# Gibbs adsorption equation and the invariant relative adsorption

## 1. Premises and conventions

**P1. Equilibrium.** A liquid (l) and a vapour (v) of $r$ components coexist without external fields. The temperature $T$ and the chemical potentials $\mu_i$, taken per particle, are uniform. The components are independent: where species are linked by a reaction equilibrium, conserved units such as atoms are counted.

**P2. Geometry.** The interface is planar and normal to $z$, with the liquid on the side of negative $z$. The system is a prism of cross-section $A$ and volume $V=2LA$, with $-L\le z\le L$, cut out of the fluid so that no wall contributes. The number densities $\rho_i(z)$ approach their bulk values fast enough for the integrals of the deviations to converge. Both ends of the prism lie in the bulk.

**P3. Fundamental equation.** The energy $U$ is a differentiable function of the entropy $S$, the volume, the area and the particle numbers $N_i$:

$$dU=T\,dS-p\,dV+\gamma\,dA+\sum_i\mu_i\,dN_i. \tag{1}$$

This defines the surface tension $\gamma$. The pressure $p$ acts on the ends of the prism. Force balance along $z$ gives $p^l=p^v=p$.

**P4. Reference component.** Component 1, the solvent, has different densities in the two phases.

Notation: $\rho_i^\alpha$ and $s^\alpha$ are the number density and the entropy per volume of bulk phase $\alpha=l,v$. Differences are liquid minus vapour,

$$\Delta\rho_i=\rho_i^l-\rho_i^v,\qquad \Delta s=s^l-s^v,$$

so P4 reads $\Delta\rho_1\ne0$. Boltzmann's constant is $k_B$.

## 2. Gibbs–Duhem relations

Multiply the cross-section by $\lambda$ at fixed height and fixed intensive state. Then $U$, $S$, $V$, $A$ and all $N_i$ are multiplied by $\lambda$, so $U$ is homogeneous of first degree. Euler's theorem, with the derivatives read from (1), gives

$$U=TS-pV+\gamma A+\sum_i\mu_iN_i. \tag{2}$$

The grand potential $\Omega=U-TS-\sum_i\mu_iN_i$ is therefore $-pV+\gamma A$. Thus $\gamma=(\Omega+pV)/A$, an expression that makes no reference to a position of the interface.

Take the total differential of (2) and subtract (1). The terms containing differentials of extensive quantities cancel:

$$A\,d\gamma=-S\,dT+V\,dp-\sum_iN_i\,d\mu_i. \tag{3}$$

For a homogeneous sample of either phase the same argument holds without the area term. Division by the volume of the sample gives

$$dp=s^\alpha\,dT+\sum_i\rho_i^\alpha\,d\mu_i,\qquad \alpha=l,v. \tag{4}$$

For changes that preserve coexistence, $dT$, $dp$ and $d\mu_i$ are the same in (3) and in both equations (4).

## 3. Dividing surface and adsorption equation

Choose any plane $z=z_0$ in the prism, the *dividing surface*. It splits $V$ into

$$V^l=A(L+z_0),\qquad V^v=A(L-z_0).$$

Compare the system with a reference in which each bulk phase continues unchanged up to this plane. The differences per area define the adsorptions $\Gamma_i$ and the surface excess entropy $s_s$:

$$\Gamma_i=\frac{N_i-\rho_i^lV^l-\rho_i^vV^v}{A},\qquad s_s=\frac{S-s^lV^l-s^vV^v}{A}. \tag{5}$$

Insert $N_i=A\int\rho_i(z)\,dz$. By P2 the limits can be extended to infinity:

$$\Gamma_i=\int_{-\infty}^{z_0}\left[\rho_i(z)-\rho_i^l\right]dz+\int_{z_0}^{\infty}\left[\rho_i(z)-\rho_i^v\right]dz. \tag{6}$$

Now write $V\,dp=V^l\,dp+V^v\,dp$ in (3). Use the liquid form of (4) in the first term and the vapour form in the second:

$$A\,d\gamma=-\left(S-s^lV^l-s^vV^v\right)dT-\sum_i\left(N_i-\rho_i^lV^l-\rho_i^vV^v\right)d\mu_i.$$

The brackets are $As_s$ and $A\Gamma_i$ by (5). Division by $A$ gives the **Gibbs adsorption equation**

$$\boxed{d\gamma=-s_s\,dT-\sum_{i=1}^{r}\Gamma_i\,d\mu_i} \tag{7}$$

for changes along coexistence and for any choice of $z_0$.

## 4. Moving the dividing surface

Replace $z_0$ by $z_0+\delta$; positive $\delta$ moves the plane towards the vapour. The physical state, and with it $N_i$ and $S$, is unchanged. The volume $V^l$ gains $A\delta$ and $V^v$ loses the same amount. From (5),

$$\Gamma_i(z_0+\delta)=\Gamma_i(z_0)-\Delta\rho_i\,\delta,\qquad s_s(z_0+\delta)=s_s(z_0)-\Delta s\,\delta. \tag{8}$$

If $\Delta\rho_i\ne0$, the value and even the sign of $\Gamma_i$ depend on the choice of plane.

Under this shift the right side of (7) changes by $\delta\,(\Delta s\,dT+\sum_i\Delta\rho_i\,d\mu_i)$. Subtracting the vapour form of (4) from the liquid form shows that the bracket vanishes:

$$\Delta s\,dT+\sum_{i=1}^{r}\Delta\rho_i\,d\mu_i=0. \tag{9}$$

Two consequences follow.

- The right side of (7) is independent of $z_0$, although its separate terms are not.
- The $r+1$ variables $T,\mu_1,\dots,\mu_r$ obey one constraint, so $r$ of them are independent. If $\Delta\rho_i\ne0$, a change of $\mu_i$ with all the others fixed violates (9). The coefficient $\Gamma_i$ in (7) therefore cannot be read as a partial derivative of $-\gamma$ with all the other variables fixed.

## 5. Relative adsorption

By P4, (9) can be solved for the chemical potential of the solvent:

$$d\mu_1=-\frac{\Delta s}{\Delta\rho_1}\,dT-\sum_{i=2}^{r}\frac{\Delta\rho_i}{\Delta\rho_1}\,d\mu_i. \tag{10}$$

Insert (10) into (7) and collect the coefficients of $dT$ and of each $d\mu_i$:

$$d\gamma=-s_s^{(1)}\,dT-\sum_{i=2}^{r}\Gamma_i^{(1)}\,d\mu_i, \tag{11}$$

$$\Gamma_i^{(1)}=\Gamma_i-\Gamma_1\frac{\Delta\rho_i}{\Delta\rho_1},\qquad s_s^{(1)}=s_s-\Gamma_1\frac{\Delta s}{\Delta\rho_1}. \tag{12}$$

The quantity $\Gamma_i^{(1)}$ is the *relative adsorption* of component $i$ with respect to component 1.

**Invariance.** Apply the shift (8) to (12):

$$\left(\Gamma_i-\Delta\rho_i\,\delta\right)-\left(\Gamma_1-\Delta\rho_1\,\delta\right)\frac{\Delta\rho_i}{\Delta\rho_1}=\Gamma_i-\Gamma_1\frac{\Delta\rho_i}{\Delta\rho_1}.$$

The terms in $\delta$ cancel. The same calculation with $s_s$ and $\Delta s$ in place of $\Gamma_i$ and $\Delta\rho_i$ proves the invariance of $s_s^{(1)}$.

**Derivative of the tension.** The differentials in (11) are independent, so their coefficients are partial derivatives. For two components,

$$\boxed{\Gamma_2^{(1)}=\Gamma_2-\Gamma_1\,\frac{\rho_2^l-\rho_2^v}{\rho_1^l-\rho_1^v}=-\left(\frac{\partial\gamma}{\partial\mu_2}\right)_T} \tag{13}$$

Here $\mu_1$ and $p$ follow the coexistence line. For $r>2$, the potentials $\mu_3,\dots,\mu_r$ are held fixed as well. A solute with positive relative adsorption lowers $\gamma$ as its chemical potential rises.

**Equimolar surface.** By (8), $\Gamma_1$ vanishes on the plane $z_1=z_0+\Gamma_1(z_0)/\Delta\rho_1$. On this plane (12) reduces to $\Gamma_2^{(1)}=\Gamma_2(z_1)$. The relative adsorption is thus the excess of solute counted from the surface of zero solvent excess.

**Profile form.** With the unit step $H$, the integrand of (6) is $\rho_i(z)-\rho_i^v-\Delta\rho_i\,H(z_0-z)$. The step terms cancel in the combination (12), leaving

$$\Gamma_2^{(1)}=\int_{-\infty}^{\infty}\left\{\rho_2(z)-\rho_2^v-\frac{\Delta\rho_2}{\Delta\rho_1}\left[\rho_1(z)-\rho_1^v\right]\right\}dz. \tag{14}$$

The integrand tends to zero in both phases and does not contain $z_0$.

## 6. Ideal dilute solute

From here on $r=2$ and $T$ is fixed.

**P5.** The solute is ideal and dilute in the liquid. With the concentration $c=\rho_2^l/\rho_1^l$,

$$\mu_2=\mu_2^\circ(T,p)+k_BT\ln c.$$

The derivative $v_2=\partial\mu_2^\circ/\partial p$ is the partial volume per solute particle.

The pressure changes along coexistence. Insert (10) into the vapour form of (4):

$$dp=q\,d\mu_2,\qquad q=\rho_2^v-\rho_1^v\,\frac{\Delta\rho_2}{\Delta\rho_1}. \tag{15}$$

P5 gives $d\mu_2=k_BT\,dc/c+v_2\,dp$. With (15) this becomes $(1-v_2q)\,d\mu_2=k_BT\,dc/c$, and (13) turns into

$$\Gamma_2^{(1)}=-(1-v_2q)\,\frac{c}{k_BT}\left(\frac{\partial\gamma}{\partial c}\right)_T. \tag{16}$$

For $v_2=0$, or in the limit of a dilute vapour with $|v_2q|\ll1$,

$$\boxed{\Gamma_2^{(1)}=-\frac{c}{k_BT}\left(\frac{\partial\gamma}{\partial c}\right)_T} \tag{17}$$

Since $c$ enters through $dc/c$, any measure of concentration proportional to $c$ gives the same formula.

## 7. Solute supplied by a diatomic gas

Let component 1 be metal atoms and component 2 oxygen atoms, whether free or bound in molecules.

**P6.** The vapour is an ideal gas in which $\mathrm{O_2}$ has the partial pressure $P$. The reaction $\mathrm{O_2}\rightleftharpoons2\,\mathrm{O}$ (dissolved) is in equilibrium.

With a standard pressure $P^\circ$, the equilibrium condition is

$$2\mu_2=\mu_{\mathrm{O_2}}^\circ(T)+k_BT\ln\frac{P}{P^\circ},\qquad\text{so}\qquad d\mu_2=\tfrac12k_BT\,d\ln P. \tag{18}$$

Equation (13) then gives the relative adsorption in atoms per area:

$$\Gamma_2^{(1)}=-\frac{2}{k_BT}\left(\frac{\partial\gamma}{\partial\ln P}\right)_T. \tag{19}$$

The factor 2 counts the atoms in a molecule. This result rests on P1–P4 and P6 and needs no premise about ideality of the liquid.

If P5 also holds, with $v_2=0$, equating the two expressions for $d\mu_2$ gives $d\ln c=\tfrac12\,d\ln P$. Integration from a reference pair $(P_{\rm ref},c_{\rm ref})$ yields Sieverts' law,

$$c=c_{\rm ref}\sqrt{P/P_{\rm ref}}, \tag{20}$$

which makes (17) and (19) identical.

Integrating (19) between two pressures $P_a<P_b$ gives

$$\bar\Gamma\equiv\frac{1}{\ln(P_b/P_a)}\int_{\ln P_a}^{\ln P_b}\Gamma_2^{(1)}\,d\ln P=\frac{2\,[\gamma(P_a)-\gamma(P_b)]}{k_BT\,\ln(P_b/P_a)}. \tag{21}$$

Two values of the tension thus fix the mean relative adsorption over an interval of $\ln P$.

## 8. A site model for the excess

To obtain $\gamma(P)$ from (19), an adsorption isotherm is needed.

**P7.** The oxygen excess counted from the equimolar surface consists of atoms on equivalent, independent sites, with a fixed number $n_s$ per area. A site is empty or holds one atom. An occupied site has the partition function $K(T)$.

The grand partition function of one site is $1+y$, with $y=K\exp(\mu_2/k_BT)$. The occupation probability is $\theta=y/(1+y)$. By (18), $y$ is proportional to $\sqrt P$. Define $P_h$ as the pressure at which $y=1$ and half the sites are filled. Then

$$\Gamma_2^{(1)}=n_s\theta=n_s\frac{y}{1+y},\qquad y=\sqrt{P/P_h}. \tag{22}$$

Since $d\mu_2=k_BT\,dy/y$, equation (13) becomes $d\gamma=-n_sk_BT\,dy/(1+y)$. Integrate from $y=0$, where the oxygen-free liquid has the tension $\gamma_0$:

$$\gamma(P)=\gamma_0-n_sk_BT\,\ln\left(1+\sqrt{P/P_h}\right). \tag{23}$$

The two limits follow from (22) and (23).

- For $P\ll P_h$, both $\ln(1+y)$ and $\theta$ equal $y$ to first order. Hence $\gamma_0-\gamma\simeq\Gamma_2^{(1)}k_BT$, which grows as $\sqrt P$.
- For $P\gg P_h$, the sites fill and $\partial\gamma/\partial\ln P\to-\tfrac12n_sk_BT$. The tension keeps falling while the adsorption saturates.

## 9. Numerical illustration: a model of oxygen on liquid silver

Take a model melt obeying P1–P7 at $T$ = 1300 K. The metal is assumed involatile and incompressible, and $v_2=0$. Then $\rho_1^v=0$ and $\rho_1^l$ is constant. The vapour is taken to be pure $\mathrm{O_2}$, so $p=P$ and $\rho_2^v=2P/k_BT$.

The following parameters are assumed round values. All results below belong to the model and are not data for silver.

- Tension without oxygen: $\gamma_0$ = 900 mN/m.
- Site density: $n_s$ = 5 nm⁻².
- Half-filling pressure: $P_h$ = 1 kPa.
- Metal density: $\rho_1^l$ = 50 nm⁻³.
- Solubility: $c_{\rm ref}$ = 0.02 at $P_{\rm ref}$ = 100 kPa.

The scale of the change in tension is $n_sk_BT$ = 89.7 mN/m. Equations (20), (22) and (23) give:

| $P$ (kPa) | $c$ (%) | $\theta$ | $\Gamma_2^{(1)}$ (nm⁻²) | $\gamma$ (mN/m) |
|---|---|---|---|---|
| 0.01 | 0.0200 | 0.0909 | 0.455 | 891 |
| 0.1 | 0.0632 | 0.240 | 1.20 | 875 |
| 1 | 0.200 | 0.500 | 2.50 | 838 |
| 10 | 0.632 | 0.760 | 3.80 | 772 |
| 100 | 2 | 0.909 | 4.55 | 685 |

Between the last two rows the tension falls by 87.2 mN/m. Equation (21) converts this into $\bar\Gamma$ = 4.22 nm⁻², which lies between the two tabulated adsorptions. At $P$ = 100 kPa the slope $\partial\gamma/\partial\ln P$ is −40.8 mN/m, compared with the saturation limit of −44.9 mN/m.

At this pressure $\rho_2^l=c\rho_1^l$ = 1 nm⁻³ and $\rho_2^v$ = 0.0111 nm⁻³, so $\Delta\rho_2$ = 0.989 nm⁻³. Place the dividing surface at $z_1+\delta$. Equation (8) gives $\Gamma_1=-\Delta\rho_1\,\delta$ and $\Gamma_2=n_s\theta-\Delta\rho_2\,\delta$, and (12) gives the last column:

| $\delta$ (nm) | $\Gamma_1$ (nm⁻²) | $\Gamma_2$ (nm⁻²) | $\Gamma_2^{(1)}$ (nm⁻²) |
|---|---|---|---|
| −1 | 50 | 5.53 | 4.55 |
| 0 | 0 | 4.55 | 4.55 |
| 1 | −50 | 3.56 | 4.55 |
| 6 | −300 | −1.39 | 4.55 |

The oxygen excess $\Gamma_2$ changes sign at $\delta=\Gamma_2^{(1)}/\Delta\rho_2$ = 4.60 nm. The relative adsorption is 4.55 atoms per nm² for every choice of plane, the value that (19) assigns to the slope of $\gamma$ against $\ln P$.

Equation (19) turns this slope into the relative adsorption at every pressure, so the adsorption can be read from the plot of the tension (23) on a logarithmic pressure axis, drawn for $T$ = 1300 K, $\gamma_0$ = 900 mN/m, $n_s$ = 5 nm⁻² and $P_h$ = 1 kPa. At low pressure the sites are nearly empty and the curve stays close to $\gamma_0$; at high pressure they fill and it approaches a straight line of slope $-\tfrac12n_sk_BT$ = −44.9 mN/m per unit of $\ln P$. The two limiting lines meet at $P_h$, where half the sites are occupied and the curve has half its final slope.

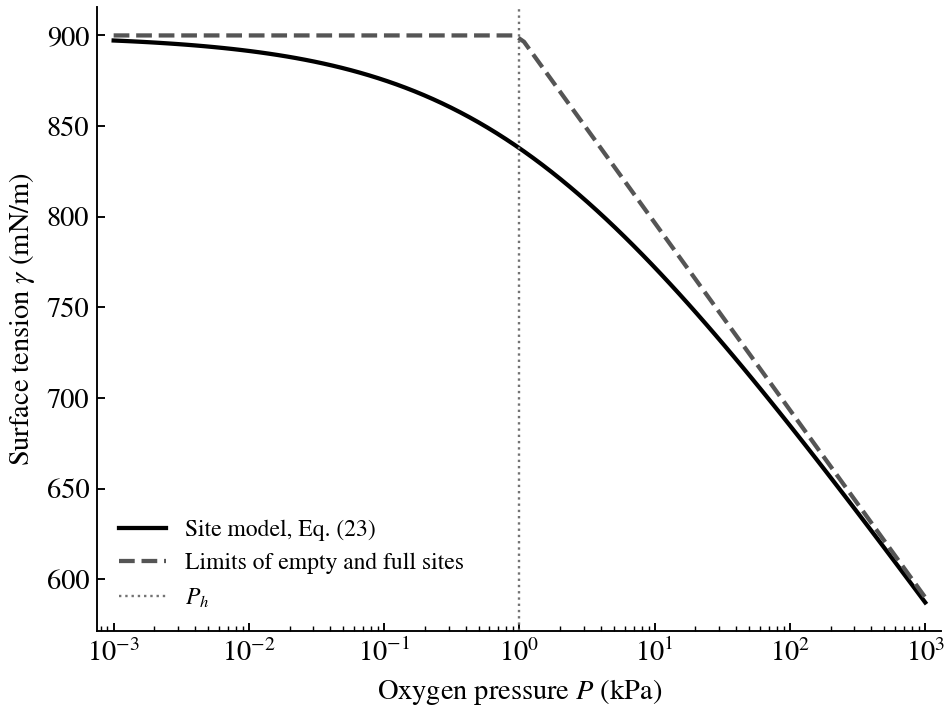

